\section*{Exponent inflation by measurement delay}

\subsection*{Premises and conventions}

I take $S>0$ as the magnitude of the threshold-voltage shift, $t_s$ as the duration of one uninterrupted stress on a fresh transistor, and $t_m$ as the time from the end of stress to the reading. Bias and temperature are the same for all stresses. Universal relaxation means here that the surviving fraction of the shift depends on time through $\xi=t_m/t_s$ alone. I use the form
\begin{equation}
S(t_s,t_m)=\frac{A\,t_s^{\,n}}{1+B\xi^{b}},\qquad \xi=\frac{t_m}{t_s},
\label{eq:S}
\end{equation}
with $A,B,n,b>0$. The delay-free shift is $S_0=A t_s^{\,n}$. The quantity I want is the local slope of a log-log plot at fixed delay,
\begin{equation}
n_{\rm app}=\left.\frac{\partial\ln S}{\partial\ln t_s}\right|_{t_m},
\qquad \delta=n_{\rm app}-n ,
\end{equation}
and I call $\delta$ the inflation.

\subsection*{Dimensional analysis}

$A$ carries voltage over time to the power $n$. The four quantities $S,A,t_s,t_m$ contain two independent dimensions, so they form two groups, $S/(At_s^{\,n})$ and $\xi$. Hence $S=At_s^{\,n}\,r(\xi)$. At fixed $t_m$, $d\ln\xi=-d\ln t_s$, so for any positive differentiable $r$
\begin{equation}
n_{\rm app}=n-\frac{d\ln r}{d\ln\xi}.
\label{eq:general}
\end{equation}
The inflation is the logarithmic steepness of the relaxation curve, and the amplitude $A$ drops out. With $r=1/(1+B\xi^b)$ and $u=B\xi^b$, I get
\begin{equation}
n_{\rm app}=n+b\,\frac{u}{1+u}.
\label{eq:napp}
\end{equation}
Since $0<u/(1+u)<1$, the apparent exponent lies strictly between $n$ and $n+b$.

The parameters $B$ and $t_m$ merge into one time,
\begin{equation}
t_\times=t_m B^{1/b},\qquad u=\left(\frac{t_\times}{t_s}\right)^{b}.
\label{eq:tx}
\end{equation}
With $s=t_s/t_\times$ all readings collapse onto
\begin{equation}
\frac{S}{A t_\times^{\,n}}=\frac{s^{\,n+b}}{1+s^{\,b}},\qquad
\delta=\frac{b}{1+s^{b}}=\frac b2\left[1-\tanh\!\left(\frac b2\ln s\right)\right].
\label{eq:collapse}
\end{equation}
The inflation is a smooth step in $\ln t_s$, centred on $t_\times$, where it equals $b/2$.

\subsection*{Stress time, delay and $B$: one crossover}

These three parameters enter $\delta$ through $u$, so two expansions serve them all.

\emph{Small $u$} (long stress, short delay or small $B$). The geometric series gives
\begin{equation}
S=At_s^{\,n}(1-u+\dots),\qquad \delta=bu-bu^2+\dots
\label{eq:smallu}
\end{equation}
The one-term estimate $bu$ exceeds the true inflation by the factor $1+u$. A tenfold shorter delay lowers $bu$ by the factor $10^{b}$, not by 10 unless $b=1$.

\emph{Large $u$} (short stress, long delay or large $B$). Expanding in $1/u$,
\begin{equation}
S=\frac{A}{t_\times^{\,b}}\,t_s^{\,n+b}\left(1-\frac1u+\dots\right),\qquad
\delta=b-\frac bu+\frac b{u^2}-\dots
\label{eq:largeu}
\end{equation}

Both expansions meet at $u=1$. Solved for each parameter in turn, with the others fixed, the crossover lies at
\begin{equation}
t_s=t_mB^{1/b},\qquad t_m=t_sB^{-1/b},\qquad B=\xi^{-b}.
\end{equation}
The step is wide when $b$ is small. The inflation falls from $9b/10$ to $b/10$ while $u$ goes from 9 to $1/9$, which takes
\begin{equation}
\Delta\log_{10}t_s=\frac{2}{b}\log_{10}9 .
\label{eq:width}
\end{equation}
The bend of the log-log plot follows from one more derivative,
\begin{equation}
\frac{\partial n_{\rm app}}{\partial\ln t_s}=-\frac{b^2u}{(1+u)^2},
\end{equation}
whose magnitude is at most $b^2/4$, reached at $u=1$. A small $b$ therefore hides the delay in a nearly straight line.

\subsection*{The relaxation exponent $b$}

Here $b$ is both the height of the step and the power inside $u$, so I treat it separately at fixed $\xi$ and $B$.

For $b|\ln\xi|\ll1$, $\xi^b=1+b\ln\xi+\dots$, and
\begin{equation}
\delta=\frac{bB}{1+B}+\frac{b^2B\ln\xi}{(1+B)^2}+\dots
\label{eq:smallb}
\end{equation}
The leading term does not contain the delay.

For large $b$ the ratio $\xi$ decides. If $\xi<1$, then $u\to0$ and $\delta\simeq bB\xi^b$, which vanishes. If $\xi=1$, then $\delta=bB/(1+B)$. If $\xi>1$, then $\delta\simeq b-b/(B\xi^b)$. The crossover time tends to the delay itself, $t_\times=t_m(1+b^{-1}\ln B+\dots)$.

So for $t_s>t_m$ the inflation vanishes at both ends of the $b$ axis and has a maximum between them. I put $L=\ln(t_s/t_m)>0$ and $y=bL$, so that $u=Be^{-y}$. Setting $\partial\delta/\partial b=0$ gives
\begin{equation}
y-1=Be^{-y}\quad\Longleftrightarrow\quad (y-1)e^{\,y-1}=\frac Be .
\end{equation}
The left side of the first form rises with $y$ and the right side falls, so there is one root. In terms of the principal Lambert function, defined by $We^{W}=z$, it is $y=1+W(B/e)$. At the root $u=y-1$, hence
\begin{equation}
b_*=\frac{1+W(B/e)}{L},\qquad
\delta\le\delta_{\max}=\frac{W(B/e)}{\ln(t_s/t_m)} .
\label{eq:bound}
\end{equation}
This bound needs $B$ but not $b$. It falls with the logarithm of the stress time. For small $B$, $W(B/e)=B/e-(B/e)^2+\dots$; for large $B$, taking the logarithm of the defining equation gives $W(B/e)\simeq\ln B-1-\ln\ln B$.

\subsection*{The intrinsic exponent $n$}

The inflation does not depend on $n$, but its relative size does:
\begin{equation}
\frac{n_{\rm app}}{n}=1+\frac bn\,\frac{u}{1+u}.
\end{equation}
For $n\gg b$ the ratio tends to 1, with a correction below $b/n$. For $n\to0$ the measured slope tends to $\delta$: a constant delay-free shift would read as a growing one. The crossover $\delta=n$, where the apparent exponent is twice the intrinsic one, exists if $b>n$ and lies at
\begin{equation}
t_s=t_\times\left(\frac{b-n}{n}\right)^{1/b}.
\label{eq:double}
\end{equation}
The same algebra with a tolerance $\epsilon<b$ in place of $n$ gives the condition for $\delta\le\epsilon$,
\begin{equation}
t_s\ge t_\times\left(\frac{b-\epsilon}{\epsilon}\right)^{1/b}
\quad\Longleftrightarrow\quad
t_m\le t_s\left[\frac{\epsilon}{B(b-\epsilon)}\right]^{1/b}.
\label{eq:tol}
\end{equation}

\subsection*{A finite window}

Two readings at $t_1<t_2$ with the same delay give the secant slope
\begin{equation}
\bar n=n+\frac{\ln[(1+u_1)/(1+u_2)]}{\ln(t_2/t_1)},
\label{eq:secant}
\end{equation}
which is the average of $n_{\rm app}$ over $\ln t_s$. It tends to $n+(u_1-u_2)/\ln(t_2/t_1)$ when both $u$ are small, and to $n+b$ when both are large. If I scale the delay with the stress time instead, $\xi$ is constant, the denominator of \eqref{eq:S} is constant, and the slope is $n$. The amplitude is then still reduced by $1+B\xi^b$.

\subsection*{Numbers for a SiON p-channel model transistor}

The delay is 1 ms. I treat a model transistor with assumed parameters $n=$ 0.15, $b=$ 0.2, $B=$ 2, and an assumed delay-free shift of 5 mV after 1 s of stress. All results below belong to this model.

The crossover stress time is $t_\times=$ 32 ms, and the step of \eqref{eq:width} spans 9.54 decades. For the last column of the table I take the one-term form on the proper side of the crossover: $n+b-b/u$ in the first row, $n+bu$ in the others.

\begin{center}
\begin{tabular}{rrrr}
$t_s$ (s) & $u$ & $n_{\rm app}$ & one-term form\\
\hline
0.01 & 1.26 & 0.262 & 0.192\\
1 & 0.502 & 0.217 & 0.250\\
1000 & 0.126 & 0.172 & 0.175\\
100000 & 0.0502 & 0.160 & 0.160
\end{tabular}
\end{center}

A window from 1 s to 1000 s yields $\bar n=$ 0.192 from \eqref{eq:secant}. Keeping $\xi$ constant over that window, with the delay growing from 1 ms to 1 s, would return $n$.

At $t_s=$ 1000 s the other crossovers lie at a delay of 31.2 s and at $B=$ 15.8. The most harmful relaxation exponent there is $b_*=$ 0.106, and the bound \eqref{eq:bound} is $\delta_{\max}=$ 0.0335. The assumed $b$ lies above $b_*$, so a smaller $b$, down to $b_*$, would inflate the slope more. At $t_s=$ 1 s, $b_*=$ 0.212 and the assumed $b$ lies below it.

The plot below shows $n_{\rm app}$ against stress time for $b=$ 0.1, 0.2 and 0.4, with the delay of 1 ms, $n=$ 0.15 and $B=$ 2 held fixed. At the shortest stress times the largest $b$ inflates the slope most, but its curve also falls fastest towards $n$. The curves therefore cross, and at the longest stress times the smallest $b$ leaves the largest inflation.

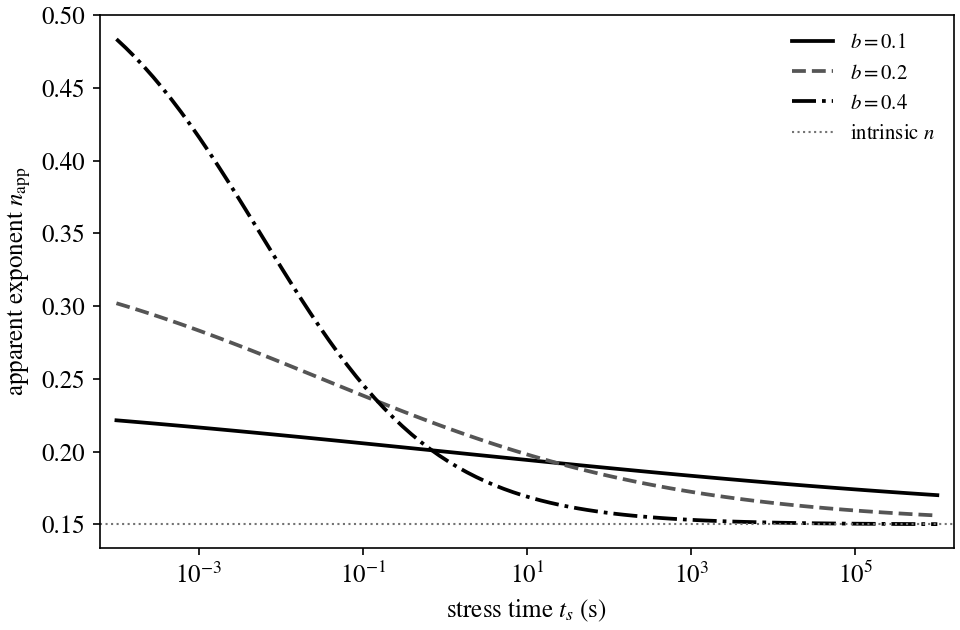

The doubling point \eqref{eq:double} is at 0.132 ms, shorter than the delay. For a tolerance $\epsilon=$ 0.01, condition \eqref{eq:tol} asks for a stress of at least 79.2 ks at the present delay, or for a delay of at most 12.6 $\mu$s at $t_s=$ 1000 s.

\subsection*{What the inflation does to a projected lifetime}

I define the lifetime by the delay-free shift reaching a criterion $S_c$, and extrapolate from the last stress time $t_2$ with the delayed reading and its local slope. With $G=\ln[S_c/S_0(t_2)]>0$ and $u$ taken at $t_2$,
\begin{equation}
\ln\frac{t_{\rm true}}{t_2}=\frac Gn,\qquad
\ln\frac{t_{\rm ext}}{t_2}=\frac{G+\ln(1+u)}{n+\delta}.
\label{eq:life}
\end{equation}
Two errors compete: the low reading lengthens the projection and the steep slope shortens it. They cancel at
\begin{equation}
G_\times=\frac{n\ln(1+u)}{\delta}=\frac nb\,\frac{(1+u)\ln(1+u)}{u}
=\frac nb\left(1+\frac u2+\dots\right).
\label{eq:G}
\end{equation}
Beyond $G_\times$ the projection is too short, and below it too long. For small $u$ the switch lies at $S_c/S_0(t_2)=e^{n/b}$, independent of delay and of $B$. For large $u$, $G_\times\simeq(n/b)\ln u$.

In the model with $t_2=$ 1000 s the delay-free shift is 14.1 mV and the switch lies at $S_c=$ 31.2 mV. For a criterion of 20 mV I find $t_{\rm ext}/t_{\rm true}=$ 1.47, an optimistic projection. For 50 mV the ratio is 0.665, a pessimistic one, against a true lifetime of 4.64 million seconds. The sign of the lifetime error thus depends on how far the criterion lies above the last delay-free shift, although the exponent error is positive in both cases.